# The velocity of a plane wave, with and without a local potential

In a local potential $V(\mathbf r)$, the mean velocity of a plane wave of wave number $K$ is simply $\hbar K/m$. Its density is uniform, so its mean potential energy is the same for every $K$.

Now let the potential act only on the $l=2$ part of the wave around each atom. This is a "d well", used in model band structures of crystals such as grey tin. The rule for velocity carries over: differentiate the energy matrix with respect to the wave vector. But the mean potential energy $V$ now depends on $K$, so the plane wave's velocity gains a term:

$$\hbar v=\frac{\hbar^2K}{m}+\frac{dV}{dK}.$$

## Two tendencies, one crossing

For a Gaussian well of radius $R$, $V$ is a product. The factor $Q\propto K^4$ rises, because a long wave is nearly flat across the well and has little $l=2$ character there. The remaining factor, $B\,h_2$, falls, as a shorter wave spreads over more and more angular momenta. The figure shows both as relative rates.

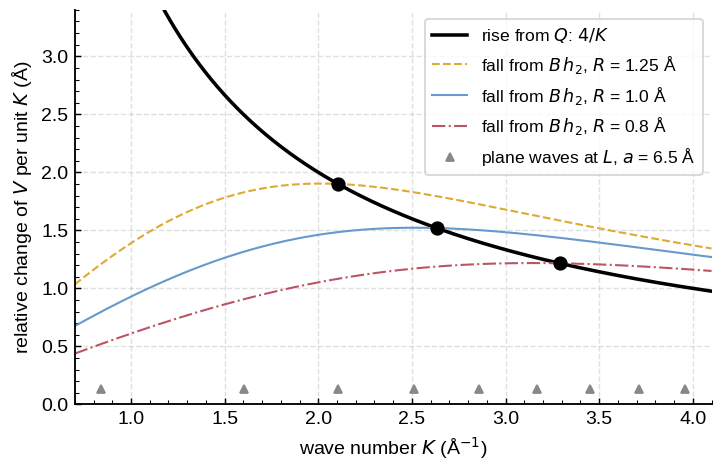

The height of the black curve above a coloured one is $(dV/dK)/V$. Take the second grey triangle and the blue curve: the gap is about $2.5-1.3=1.2$ Å, so lengthening the wave vector by $0.01$ Å$^{-1}$ raises $V$ by about 1.2%. For a repulsive well, this plane wave's velocity is therefore larger than $\hbar K/m$. To the right of the blue curve's dot the order of the curves is reversed, and so is the sign of the correction. At the dot itself, the local result $\hbar K/m$ returns.

If every angular momentum had the same well, the gains and losses would cancel at every $K$, not just at one. That is the local potential again.

## What the settings do

**Well height** multiplies $V$ and $dV/dK$ alike. It makes the correction larger or smaller but leaves the dots where they are.

**Well radius** moves the dots. Read off the three values of $K$ and multiply each by its $R$: the product is the same, about 2.6. This lets you choose a radius for a purpose. To cancel the correction for the fifth triangle, near $2.86$ Å$^{-1}$, you need $R\approx2.63/2.86=0.92$ Å.

**Lattice constant** $a$ moves the triangles, which mark the plane-wave lengths available at $L$, a point on the zone boundary. They scale as $1/a$, just as the dots scale as $1/R$, so the ratio $R/a$ decides which waves are sped up and which are slowed. Count the triangles lying clearly between the yellow and red curves' dots: those waves change sign when $R$ goes from 1.25 to 0.8 Å.

An electron state in the crystal mixes many plane waves, and terms linking different ones also contribute to its velocity. A dot therefore marks a zero for one plane wave, not for a whole band state.